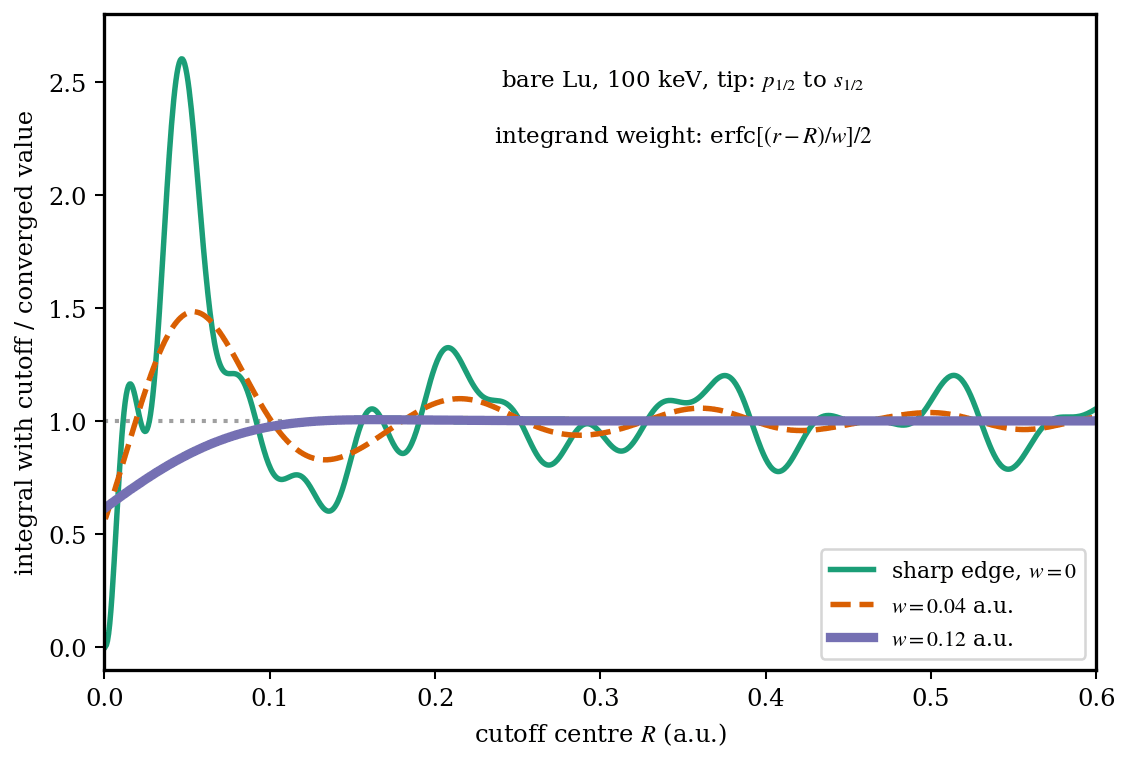

**Exercise**

A 100 keV electron meets a bare lutetium nucleus, treated as a point charge, and gives all its kinetic energy to one photon. The amplitude for one pair of partial waves, computed from Dirac wave functions, is a radial integral whose integrand keeps oscillating far from the nucleus. To evaluate it, the integrand is multiplied by a weight that falls from 1 to 0 around $r=R$ over a width $w$. This is the same as averaging the sharp-edge result over cutoff positions $R'$ with the Gaussian weight $e^{-(R'-R)^2/w^2}$.

1. Use the dashed curve near $R=0.5$ a.u. to find the smallest $w$ that keeps the ripple there below 0.001 of the converged value.
2. Read the thick curve at $R=0$. Explain its height using the green curve, and derive a rule for placing $R$ when $w$ is increased, for the same tolerance.

**Solution**

**1.** Gaussian averaging leaves the period of a ripple $\cos(qR)$ unchanged and multiplies its amplitude by

$$F=e^{-q^2w^2/4}.$$

The dashed crests near 0.36 and 0.50 a.u. are 0.14 a.u. apart, so $q=2\pi/0.14\approx45$ a.u. Around the second crest the curve swings by about 0.04 to either side of the dotted line.

That ripple has already been damped. For $w=0.04$ a.u., $F=e^{-0.81}=0.44$, so its undamped amplitude is $0.04/0.44\approx0.09$. The requirement is then

$$0.09\,e^{-q^2w^2/4}<0.001\quad\Rightarrow\quad w>\frac{2\sqrt{\ln 90}}{45}\approx0.09\ \text{a.u.}$$

In practice, take 0.1 a.u. The thick curve, with $w=0.12$ a.u., meets the requirement, and its ripple is indeed invisible.

The green curve swings by more than 0.09 in this region because it also contains faster ripples. Since $q$ enters $F$ squared, halving the period at $w=0.04$ a.u. lowers $F$ from 0.44 to 0.04. This is why the jagged green line becomes an almost pure wave when dashed.

**2.** At $R=0$, half of the Gaussian window lies at negative $R'$, where there is nothing to integrate and the result is zero. The other half averages the green curve outwards from the nucleus. If that average were exactly 1, the thick curve would start at 0.5. It starts near 0.6, so the average must be about 1.2. The tall green peak close to the nucleus supplies the excess.

The window must therefore clear the nucleus and the irregular start of the green curve, leaving only ripples around the converged value to be averaged. At $R=w$, 8% of the window still lies at negative $R'$; the thick curve is already near 1 there only because the green peak compensates. At $R=2.5w$ that share is 0.02%, and the thick curve, now at 0.3 a.u., has settled. So keep $R\gtrsim2.5w$: a wider window must move outwards in proportion.

The two settings do different jobs: $w$ suppresses the ripple exponentially, while $R$ keeps the region where the integral builds up inside the cutoff. Moving a sharp edge outwards is a poor substitute, as the green swings still present at the right of the plot show.